# Orbital–CI coupling inferred from the convergence of two-step CASSCF

## Problem

A CASSCF(6,6) calculation on N₂ distributes six electrons over six active orbitals and keeps the other eight in four doubly occupied inactive orbitals. The energy is minimised at three bond lengths $R$ by a two-step algorithm. Each cycle first solves the configuration-interaction (CI) problem for its lowest root at fixed orbitals. It then takes one Newton step in the orbitals at fixed CI vector, using the orbital–orbital block of the Hessian.

The values below were made for this exercise and rounded to three figures. Everything inferred from them belongs to the model defined below and is no statement about the real molecule. Energies are in hartree ($E_\mathrm h$) and rotation angles in radians. Cycles are counted from a chosen cycle $n=0$ late in each run. The columns give:

- $|g_0|$ and $|g_m|$, the orbital gradient after the CI step of cycle 0 and of cycle $m$, with $m=$ 4;
- $|s_0|$, the length of the orbital step in cycle 0;
- $\Delta$, the gap from the lowest CI root to the next root of the same symmetry at the converged orbitals;
- $Q$, the fall of the lowest CI root from cycle 0 to cycle 1.

| $R$ (Å) | $\lvert g_0\rvert$ | $\lvert g_m\rvert$ | $\lvert s_0\rvert$ | $\Delta$ | $Q$ |
|---|---|---|---|---|---|
| 1.1 | 2.43 × 10⁻⁴ | 1.11 × 10⁻⁶ | 2.06 × 10⁻⁴ | 0.612 | 3.17 × 10⁻⁸ |
| 1.6 | 1.87 × 10⁻⁴ | 1.84 × 10⁻⁵ | 2.31 × 10⁻⁴ | 0.207 | 3.33 × 10⁻⁸ |
| 2.2 | 1.52 × 10⁻⁴ | 1.04 × 10⁻⁴ | 2.92 × 10⁻⁴ | 0.0483 | 4.29 × 10⁻⁸ |

The bond lengths are labels without error. Each other entry has an independent error of zero mean and relative standard deviation $\sigma=$ 1 %, rounding included.

Assume that at each bond length the error of the wave function lies along one orbital coordinate $x$ and one CI coordinate $y$, which mixes in the next root. Assume also that the energy is quadratic:

$$E=E_*+\tfrac12ax^2+bxy+\tfrac12cy^2,\qquad a>0,\quad c>0. \tag{1}$$

1. Derive the orbital gradient of a CASSCF state and the Hessian blocks that involve the CI coordinates.
2. For any number of coordinates, find the effective orbital Hessian, the rate of the two-step algorithm and the condition for convergence.
3. Infer the rate, $a$, $b$, $c$ and the CI-relaxed curvature from the data.
4. Propagate the errors of the data.
5. Test the model with $Q$. Find the energy still to be gained and the number of cycles that reduces it to $\tau=$ 1 × 10⁻¹⁰ $E_\mathrm h$.
6. Explain the change of the rate with $R$, and determine how well the inferred rate can correct the orbital step.

## Solution

### 1. Gradient and Hessian blocks

The orbitals are real and orthonormal, and the CI coefficients are real. Let $\hat E_{pq}$ be the spin-summed operator that moves an electron from orbital $q$ to orbital $p$. The density matrices of the normalised state are

$$D_{pq}=\langle\hat E_{pq}\rangle,\qquad d_{pqrt}=\langle\hat E_{pq}\hat E_{rt}-\delta_{qr}\hat E_{pt}\rangle .$$

With one-electron integrals $h_{pq}$, two-electron integrals $(pq|rt)$ in chemists' notation and nuclear repulsion $V_\mathrm{nn}$, the energy is

$$E=V_\mathrm{nn}+\sum_{pq}D_{pq}h_{pq}+\tfrac12\sum_{pqrt}d_{pqrt}\,(pq|rt).$$

Rotate the orbitals by $\phi'_p=\sum_q\phi_q\,[e^{-\kappa}]_{qp}$, where $\kappa$ is antisymmetric and its independent elements have $p>q$. This convention fixes the sign of the gradient. To first order, $\delta\phi_p=\sum_q\kappa_{pq}\phi_q$.

At fixed CI coefficients the integrals change and the density matrices do not. Since $D_{pq}=D_{qp}$, the two indices of $h_{pq}$ contribute equally. Since $d_{pqrt}=d_{rtpq}=d_{qptr}$, the four indices of $(pq|rt)$ also contribute equally. Hence

$$\delta E=2\sum_{pq}\kappa_{pq}F_{pq},\qquad F_{pq}=\sum_rD_{pr}h_{qr}+\sum_{rtu}d_{prtu}\,(qr|tu),$$

where $F$ is the generalised Fock matrix. Using $\kappa_{qp}=-\kappa_{pq}$ gives the orbital gradient at the current orbitals:

$$g_{pq}=\frac{\partial E}{\partial\kappa_{pq}}=2\,(F_{pq}-F_{qp}). \tag{2}$$

Rotations within the inactive or within the virtual orbitals leave the state unchanged. Rotations within the active orbitals can be absorbed into the coefficients of the complete active space. These three kinds are dropped, and the remaining $\kappa_{pq}$, measured from the stationary point, form the vector $\mathbf x$.

At the stationary orbitals let $|K\rangle$ be the CI eigenstates of the chosen symmetry, with energies $\varepsilon_K$ and gaps $\Delta_K=\varepsilon_K-\varepsilon_0$. Write the CI vector as

$$|\Psi\rangle=\frac{|0\rangle+\sum_{K>0}y_K|K\rangle}{\sqrt{1+\mathbf y^T\mathbf y}} .$$

Let $\mathcal H_{KL}(\mathbf x)$ be the CI matrix in this basis after the rotation, so that $\mathcal H_{KL}(0)=\varepsilon_K\delta_{KL}$. To second order in $\mathbf x$ and $\mathbf y$ together,

$$E=\mathcal H_{00}(\mathbf x)+2\sum_{K>0}y_K\mathcal H_{K0}(\mathbf x)+\sum_{K>0}\Delta_Ky_K^2 .$$

With the labels o for orbital and c for CI, the Hessian blocks at the stationary point are therefore

$$(H_\mathrm{oo})_{ij}=\frac{\partial^2\mathcal H_{00}}{\partial x_i\partial x_j},\qquad (H_\mathrm{oc})_{iK}=2\,\frac{\partial\mathcal H_{K0}}{\partial x_i},\qquad (H_\mathrm{cc})_{KL}=2\Delta_K\delta_{KL}, \tag{3}$$

and $H_\mathrm{co}=H_\mathrm{oc}^T$. For a nondegenerate lowest root every $\Delta_K$ is positive, so $H_\mathrm{cc}$ is positive definite.

### 2. Effective Hessian and rate

The premises are that $H_\mathrm{cc}$ and $H_\mathrm{oo}$ are both positive definite and that the energy is quadratic:

$$E-E_*=\tfrac12\mathbf x^TH_\mathrm{oo}\mathbf x+\mathbf x^TH_\mathrm{oc}\mathbf y+\tfrac12\mathbf y^TH_\mathrm{cc}\mathbf y .$$

Completing the square in $\mathbf y$ gives

$$E-E_*=\tfrac12\mathbf x^TH_\mathrm{eff}\,\mathbf x+\tfrac12\mathbf w^TH_\mathrm{cc}\mathbf w,\qquad \mathbf w=\mathbf y+H_\mathrm{cc}^{-1}H_\mathrm{co}\mathbf x, \tag{4}$$

with the effective orbital Hessian

$$\boxed{H_\mathrm{eff}=H_\mathrm{oo}-H_\mathrm{oc}H_\mathrm{cc}^{-1}H_\mathrm{co}} \tag{5}$$

The CI step minimises (4) at fixed $\mathbf x$ and so sets $\mathbf w=0$. The orbital gradient after this step is

$$\mathbf g_n=H_\mathrm{oo}\mathbf x_n+H_\mathrm{oc}\mathbf y_n=H_\mathrm{eff}\,\mathbf x_n .$$

The uncoupled Newton step is $\mathbf s_n=-H_\mathrm{oo}^{-1}\mathbf g_n$. It divides the gradient of the relaxed energy by the curvature of the unrelaxed energy, and leaves the error

$$\mathbf x_{n+1}=\mathbf x_n+\mathbf s_n=M\mathbf x_n,\qquad M=H_\mathrm{oo}^{-1}H_\mathrm{oc}H_\mathrm{cc}^{-1}H_\mathrm{co}. \tag{6}$$

Define $G=H_\mathrm{oo}^{-1/2}H_\mathrm{oc}H_\mathrm{cc}^{-1/2}$. Then $H_\mathrm{oo}^{1/2}MH_\mathrm{oo}^{-1/2}=GG^T$ is symmetric and positive semidefinite. Thus $M$ is diagonalisable with real, non-negative eigenvalues, and the largest of them is its spectral radius $\rho$.

Each cycle multiplies each eigencomponent of the error by its eigenvalue. The iteration therefore converges from every start if and only if $\rho<1$. If $\rho>0$ and the start has a component in the eigenspace of $\rho$, the ratio $\|\mathbf x_{n+1}\|/\|\mathbf x_n\|$ tends to $\rho$. The convergence is then linear with rate $\rho$.

The change of variables from $(\mathbf x,\mathbf y)$ to $(\mathbf x,\mathbf w)$ is invertible. By (4), the full Hessian is positive definite if and only if $H_\mathrm{eff}$ is. Moreover,

$$H_\mathrm{eff}=H_\mathrm{oo}^{1/2}\,(1-GG^T)\,H_\mathrm{oo}^{1/2},$$

which is positive definite if and only if every eigenvalue of $GG^T$ is below 1. With both diagonal blocks positive definite, it follows that

$$\boxed{\rho<1\iff\text{the full Hessian is positive definite}} \tag{7}$$

The premise on the blocks cannot be dropped. The scalar blocks $H_\mathrm{oo}=1$, $H_\mathrm{oc}=\tfrac12$ and $H_\mathrm{cc}=-1$ describe a state with another CI root below it. If the CI step follows that state to $\mathbf w=0$, equation (6) gives $M=-\tfrac14$, and the iteration converges although the full Hessian is indefinite.

### 3. Inversion

For model (1), equation (3) gives $c=2\Delta$. Equations (5) and (6) give the rate and the relaxed curvature $k$:

$$\rho=\frac{b^2}{ac}=\frac{b^2}{2a\Delta},\qquad k=a-\frac{b^2}{c}=a(1-\rho). \tag{8}$$

The iterates are

$$x_n=\rho^nx_0,\qquad g_n=kx_n,\qquad s_n=-\frac{g_n}{a}=-(1-\rho)\,x_n. \tag{9}$$

The unknown starting error $x_0$ cancels from the ratios $g_m/g_0$ and $g_0/s_0$. The first ratio gives $\rho$, the second gives $a$, and (8) then gives the coupling:

$$\rho=\left|\frac{g_m}{g_0}\right|^{1/m},\qquad a=\left|\frac{g_0}{s_0}\right|,\qquad |b|=\sqrt{2\rho a\Delta},\qquad |x_0|=\frac{|s_0|}{1-\rho}. \tag{10}$$

Four data thus fix the four unknowns $a$, $|b|$, $c$ and $|x_0|$, and $Q$ is left for a test. The sign of $b$ is undetermined, because reversing the phase of the next CI root reverses $y$ and $b$ and changes none of the data.

At $R=$ 2.2 Å the gradient ratio is 0.684, so $\rho=$ 0.909. The gradient per unit step is $a=$ 0.521 $E_\mathrm h$, and the gap gives $c=$ 0.0966 $E_\mathrm h$. Hence $|b|=$ 0.214 $E_\mathrm h$ and $k=$ 0.0471 $E_\mathrm h$. The orbitals lie $|x_0|=$ 0.00323 rad from the minimum, which is 11.0 times the step taken.

At 1.1 Å and 1.6 Å the CI curvatures are $c=$ 1.22 $E_\mathrm h$ and 0.414 $E_\mathrm h$. The other parameters are tabulated with their uncertainties in part 4.

### 4. Propagation of errors

Let $\eta_0$, $\eta_m$, $\eta_s$, $\eta_\Delta$ and $\eta_Q$ be the relative errors of $|g_0|$, $|g_m|$, $|s_0|$, $\Delta$ and $Q$. All uncertainties are standard deviations to first order in these errors. If a derived quantity changes by $\delta f=\sum_iv_i\eta_i$, independence gives $\sigma_f=\sigma\,(\sum_iv_i^2)^{1/2}$.

**Rate and frozen curvatures.** Logarithmic differentiation of (10) gives

$$\delta\ln\rho=\frac{\eta_m-\eta_0}{m},\qquad \delta\ln a=\eta_0-\eta_s,\qquad \delta\ln c=\eta_\Delta .$$

It follows that

$$\frac{\sigma_\rho}{\rho}=\frac{\sqrt2\,\sigma}{m},\qquad \frac{\sigma_a}{a}=\sqrt2\,\sigma,\qquad \frac{\sigma_c}{c}=\sigma. \tag{11}$$

The first two are 0.35 % and 1.4 % at every bond length. Both $\rho$ and $a$ contain $g_0$, so their logarithms have the covariance $-\sigma^2/m$. To include this correlation, the coefficients of each $\eta_i$ are collected before squaring.

**Coupling.** From $2\ln|b|=\ln(2\rho a\Delta)$,

$$\delta\ln|b|=\tfrac12\left[\left(1-\frac1m\right)\eta_0+\frac{\eta_m}{m}-\eta_s+\eta_\Delta\right],$$

$$\frac{\sigma_b}{|b|}=\frac\sigma2\sqrt{\left(1-\frac1m\right)^2+\frac1{m^2}+2}. \tag{12}$$

This amounts to 0.81 % at every bond length.

**Relaxed curvature.** With $A=\rho/(1-\rho)$, the factor $1-\rho$ changes by $\delta\ln(1-\rho)=-A\,\delta\ln\rho$. Therefore

$$\delta\ln k=\left(1+\frac Am\right)\eta_0-\frac Am\,\eta_m-\eta_s,$$

$$\frac{\sigma_k}{k}=\sigma\sqrt{\left(1+\frac Am\right)^2+\left(\frac Am\right)^2+1}. \tag{13}$$

The inferred parameters are:

| $R$ (Å) | $\rho$ | $a$ ($E_\mathrm h$) | $\lvert b\rvert$ ($E_\mathrm h$) | $k$ ($E_\mathrm h$) |
|---|---|---|---|---|
| 1.1 | 0.2600 ± 0.0009 | 1.180 ± 0.017 | 0.6127 ± 0.0050 | 0.873 ± 0.013 |
| 1.6 | 0.5601 ± 0.0020 | 0.810 ± 0.011 | 0.4332 ± 0.0035 | 0.356 ± 0.006 |
| 2.2 | 0.9095 ± 0.0032 | 0.521 ± 0.007 | 0.2139 ± 0.0017 | 0.0471 ± 0.0021 |

All three rates are below 1, so by (7) each stationary point is a minimum of the model. The largest rate lies 28 standard deviations below 1.

The relative uncertainty of $k$ grows from 1.5 % at the shortest bond to 4.4 % at the longest. The cause is the factor $A$, which rises from 0.351 to 10.0 as the two terms of $k=a-b^2/c$ approach each other.

At fixed $\sigma$, a longer window $m$ reduces this amplification. Setting (13) equal to $\lambda\sigma$ gives the quadratic equation $2u^2+2u+2=\lambda^2$ for $u=A/m$. It has a positive root for $\lambda>\sqrt2$, and then

$$m=\frac{2A}{\sqrt{2\lambda^2-3}-1}.$$

To obtain $k$ within 2 % at the longest bond, the two gradients must be read at least 17 cycles apart.

The gain from a longer window follows from (13), plotted here against $m$ with $\sigma=$ 1 % and the three rates held at their inferred values. With the window of the data, $m=$ 4, the two shorter bonds already meet the target of 2 %, whereas the curve of the longest bond lies at 4.4 % and crosses the target only between $m=$ 16 and 17. All three curves fall towards $\sqrt2\,\sigma=$ 1.4 %, the relative uncertainty of $a$, which no window can reduce.

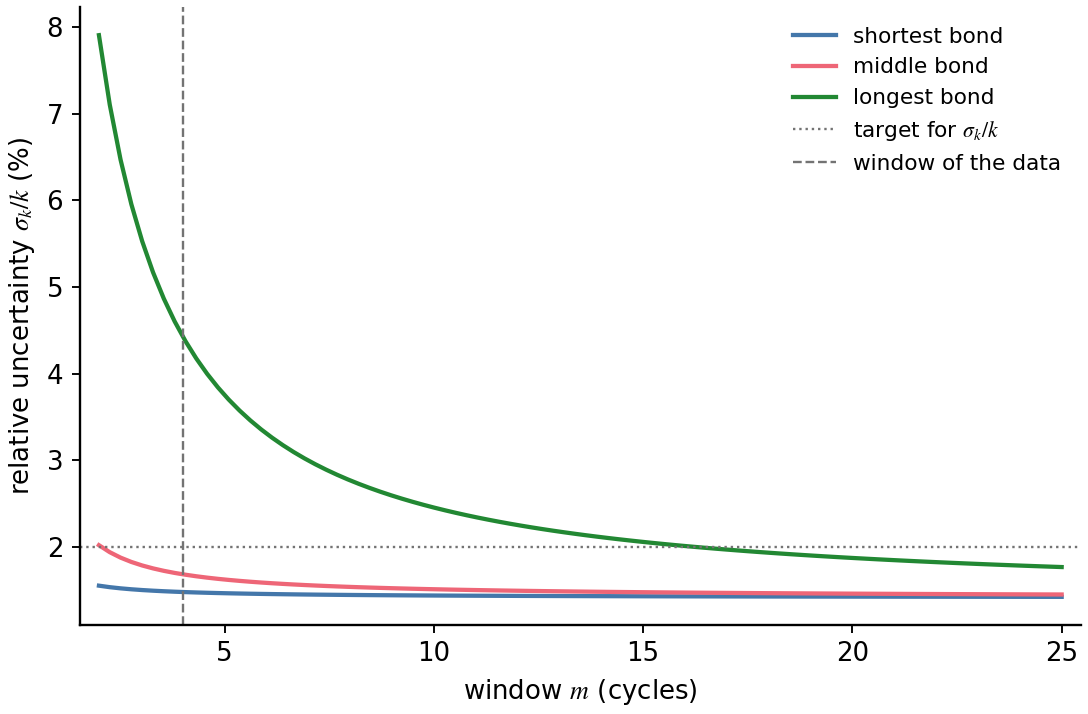

### 5. Test of the model and remaining work

After the CI step of cycle $n$, equation (4) leaves the excess energy $W_n=\tfrac12kx_n^2=W_0\rho^{2n}$. The energy error therefore falls with rate $\rho^2$. Equation (9) gives $|g_0s_0|=k(1-\rho)x_0^2$, so that

$$W_0=\frac{|g_0s_0|}{2(1-\rho)},\qquad Q=W_0(1-\rho^2)=\tfrac12(1+\rho)\,|g_0s_0|. \tag{14}$$

The orbital step gains $g_0^2/(2a)=\tfrac12|g_0s_0|$ of this fall. The following CI step gains the rest, which is $\rho$ times as much.

**Test.** The model requires the residual

$$z=\ln\frac{2Q}{(1+\rho)\,|g_0s_0|}$$

to vanish for error-free data. With $C=\rho/(1+\rho)$,

$$\delta z=\eta_Q-\eta_s-\left(1-\frac Cm\right)\eta_0-\frac Cm\,\eta_m,\qquad \sigma_z=\sigma\sqrt{2+\left(1-\frac Cm\right)^2+\left(\frac Cm\right)^2}.$$

| $R$ (Å) | $Q$ from (14) ($E_\mathrm h$) | $z$ | $\sigma_z$ |
|---|---|---|---|
| 1.1 | 3.15 × 10⁻⁸ | 0.005 | 0.017 |
| 1.6 | 3.37 × 10⁻⁸ | -0.012 | 0.017 |
| 2.2 | 4.24 × 10⁻⁸ | 0.012 | 0.017 |

Each residual is smaller in magnitude than its standard deviation, so the energy data are consistent with the model.

Solving (14) for the rate gives a second estimate, $\rho_Q=2Q/|g_0s_0|-1$. Its error is $(1+\rho_Q)(\eta_Q-\eta_0-\eta_s)$, with standard deviation $\sqrt3\,(1+\rho_Q)\,\sigma$. At the longest bond, $\rho_Q=$ 0.933 ± 0.033. This uncertainty is 10 times that of the gradient estimate (10).

**Remaining energy.** From (14),

$$\delta\ln W_0=\left(1-\frac Am\right)\eta_0+\frac Am\,\eta_m+\eta_s,\qquad \frac{\sigma_W}{W_0}=\sigma\sqrt{\left(1-\frac Am\right)^2+\left(\frac Am\right)^2+1}.$$

**Number of cycles.** Put $L=\ln(1/\rho)$. The condition $W_0\rho^{2N}=\tau$ gives

$$N=\frac{\ln(W_0/\tau)}{2L},$$

and the number of cycles required is $N$ rounded up. Differentiating $2LN=\ln(W_0/\tau)$ gives $2L\,\delta N=\delta\ln W_0+2N\,\delta\ln\rho$. With $B=A+2N$ this becomes

$$\delta N=\frac{1}{2L}\left[\left(1-\frac Bm\right)\eta_0+\frac Bm\,\eta_m+\eta_s\right],\qquad \sigma_N=\frac{\sigma}{2L}\sqrt{\left(1-\frac Bm\right)^2+\left(\frac Bm\right)^2+1}.$$

| $R$ (Å) | $W_0$ ($E_\mathrm h$) | $\sigma_W/W_0$ (%) | $N$ |
|---|---|---|---|
| 1.1 | 3.38 × 10⁻⁸ | 1.4 | 2.161 ± 0.006 |
| 1.6 | 4.91 × 10⁻⁸ | 1.3 | 5.34 ± 0.03 |
| 2.2 | 2.45 × 10⁻⁷ | 3.1 | 41.1 ± 1.7 |

The excess energy before a cycle is $1/(1-\rho^2)$ times the fall in that cycle. This factor is 1.07 at the shortest bond and 5.79 at the longest. Taking the energy change per cycle as the error of $W_0$'s cycle underestimates that error by this factor.

### 6. Change along the bond and correction of the step

Let primes mark the longest bond and unprimed symbols the shortest. Equation (8) splits the change of the rate into three terms:

$$\ln\frac{\rho'}{\rho}=2\ln\left|\frac{b'}{b}\right|+\ln\frac{a}{a'}+\ln\frac{\Delta}{\Delta'}.$$

In this order they are −2.11, 0.818 and 2.54, and their sum is 1.25. The two runs have independent errors, so the relative uncertainty of $|b'/b|$ is $\sqrt2$ times (12). This gives $|b'/b|=$ 0.349 ± 0.004.

The coupling of the model thus weakens on stretching, while the convergence slows. The closing CI gap is the largest contribution to the rise of $\rho$, and the softening of the orbital mode adds to it.

The value of $|b|$ rests on the premise that a single CI root couples to $x$. Suppose instead that several roots couple, with elements $b_K$ and gaps $\Delta_K\ge\Delta$. Equation (6) then gives

$$\rho a=\sum_K\frac{b_K^2}{2\Delta_K}\le\frac{1}{2\Delta}\sum_Kb_K^2 .$$

The iterates (9) keep their form, so the inferred $\rho$, $a$ and $k$ stand. The inferred $|b|$ becomes a lower bound on $(\sum_Kb_K^2)^{1/2}$.

A Newton step with the effective Hessian is $-g_n/k=s_n/(1-\rho)=-x_n$, which reaches the minimum of the quadratic model at once. If the step is scaled with an estimate $\hat\rho$ in place of $\rho$, the error left is

$$x_{n+1}=x_n-\frac{1-\rho}{1-\hat\rho}\,x_n=\frac{\rho-\hat\rho}{1-\hat\rho}\,x_n .$$

By (11), the root-mean-square value of this factor is $\sigma_\rho/(1-\rho)=\sqrt2\,A\sigma/m$ to first order. At the longest bond it equals 0.036, against $\rho=$ 0.909 for the unscaled step. One scaled step that leaves this fraction of the orbital error does the work of 35 ordinary two-step cycles.